Current large deviations of the biased Poisson walk

Statement

A count n starts at 0 and jumps by +1 and −1 at constant rates k₊ > k₋ > 0. Define the affinity A = ln(k₊/k₋) and the generating function λ(s) = t⁻¹ ln⟨exp(sn)⟩. The rate function I(j) is the limit of −t⁻¹ ln P(n ≈ jt) for time t → ∞. Assume local detailed balance: a jump ±1 changes the entropy of the surroundings by ±k_B A. The mean entropy production in units of k_B is then Σ = A⟨n⟩. With w = √(j² + 4k₊k₋),

λ(s) = k₊(eˢ − 1) + k₋(e⁻ˢ − 1),  (1)

I(j) = k₊ + k₋ − w + j ln[(j + w)/(2k₊)],  (2)

I(−j) − I(j) = Aj,  (3)

F = Var(n)/⟨n⟩ = coth(A/2),  (4)

Var(n) Σ/⟨n⟩² = A coth(A/2) ≥ 2,  (5)

where F is the Fano factor.

Proof

The master equation is

dPₙ/dt = k₊Pₙ₋₁ + k₋Pₙ₊₁ − (k₊ + k₋)Pₙ.

Multiplying by exp(sn) and summing shows that G = ⟨exp(sn)⟩ obeys dG/dt = λG with λ from (1). Since G(0) = 1, G = exp(λt).

As λ is finite and differentiable for all real s, the Gärtner–Ellis theorem gives I(j) as the maximum of sj − λ(s). The condition k₊eˢ − k₋e⁻ˢ = j has the positive root eˢ = (j + w)/(2k₊). There k₊eˢ + k₋e⁻ˢ = w, which yields (2).

Because w is even in j and (w + j)(w − j) = 4k₊k₋,

I(−j) − I(j) = −j ln[(w − j)(w + j)/(4k₊²)] = Aj.

Differentiating (1) at s = 0 gives ⟨n⟩ = Jt, with J = k₊ − k₋, and Var(n) = (k₊ + k₋)t. Their ratio is (4), and multiplication by A gives the equality in (5). For x = A/2, the function x cosh x − sinh x vanishes at 0 and has the derivative x sinh x > 0. Hence x coth x > 1, proving the inequality.

Comparison with the general theorems

Consider a stationary, irreducible Markov jump process on finitely many states with local detailed balance. The Gallavotti–Cohen theorem states that the rate function of the entropy production rate σ, in units of k_B, is higher at −σ than at σ by σ. The thermodynamic uncertainty relation states that Var(n) Σ/⟨n⟩² ≥ 2 for any time-integrated current n with nonzero mean.

The walk is the smallest case: one state and one pair of opposite transitions, counted by n. Equation (3) is the first theorem with σ = Aj. In the limit A → 0, expression (5) tends to 2, so the constant in the second cannot be raised.

Tunnel junction

Model a normal-state Al/AlOx/Al junction at T = 2 K and fixed bias V = 0.3 mV, with an assumed resistance R = 10⁵ Ω. Take equilibrium electrodes, energy-independent densities of states and tunnelling amplitudes, and independent tunnelling events at golden-rule rates. Let q be the elementary charge and f(E) = 1/[exp(E/k_BT) + 1]. Electrons moving towards the lower chemical potential count as forward:

k₊ = (q²R)⁻¹ ∫ f(E − qV)[1 − f(E)] dE = (V/qR)/[1 − exp(−qV/k_BT)],

k₋ = (q²R)⁻¹ ∫ f(E)[1 − f(E − qV)] dE = (V/qR)/[exp(qV/k_BT) − 1].

Thus J = V/(qR) and A = qV/(k_BT). Each forward electron dissipates the heat qV, so local detailed balance holds. The model gives:

A = 1.741
k₊ = 2.27 × 10¹⁰ s⁻¹
k₋ = 3.98 × 10⁹ s⁻¹
J = 1.87 × 10¹⁰ s⁻¹
F = 1.43
A coth(A/2) = 2.48

From (2), I(2J)/J = 0.301 and I(−2J)/J = 3.782. Their difference, 3.481, equals twice the affinity, as (3) requires.

How far do the current fluctuations of the junction depart from a Gaussian? The plot compares the rate function (2) at A = 1.741 with the parabola I/J = (j/J − 1)²/(2F) of a Gaussian with the same mean and variance. The two agree near their zero at j = J, but in the range shown the Gaussian makes large forward currents too rare and reversed currents too frequent: at j = −2J it gives I/J = 3.157 instead of 3.782.

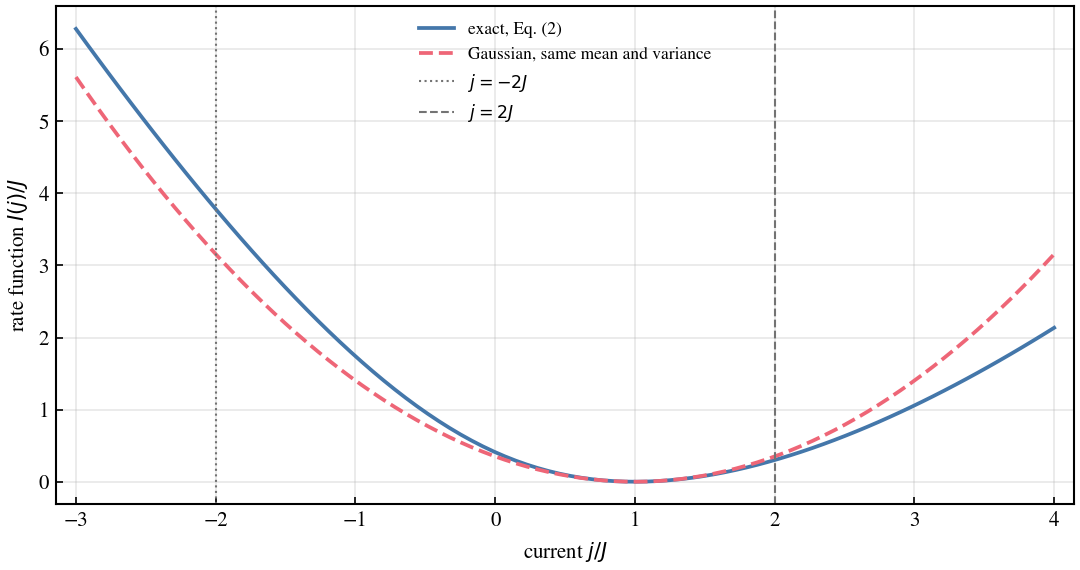

A relative standard deviation ε = 0.01 of the count takes the time F/(Jε²) = 761 ns, above the general lower bound 2/(AJε²) = 614 ns.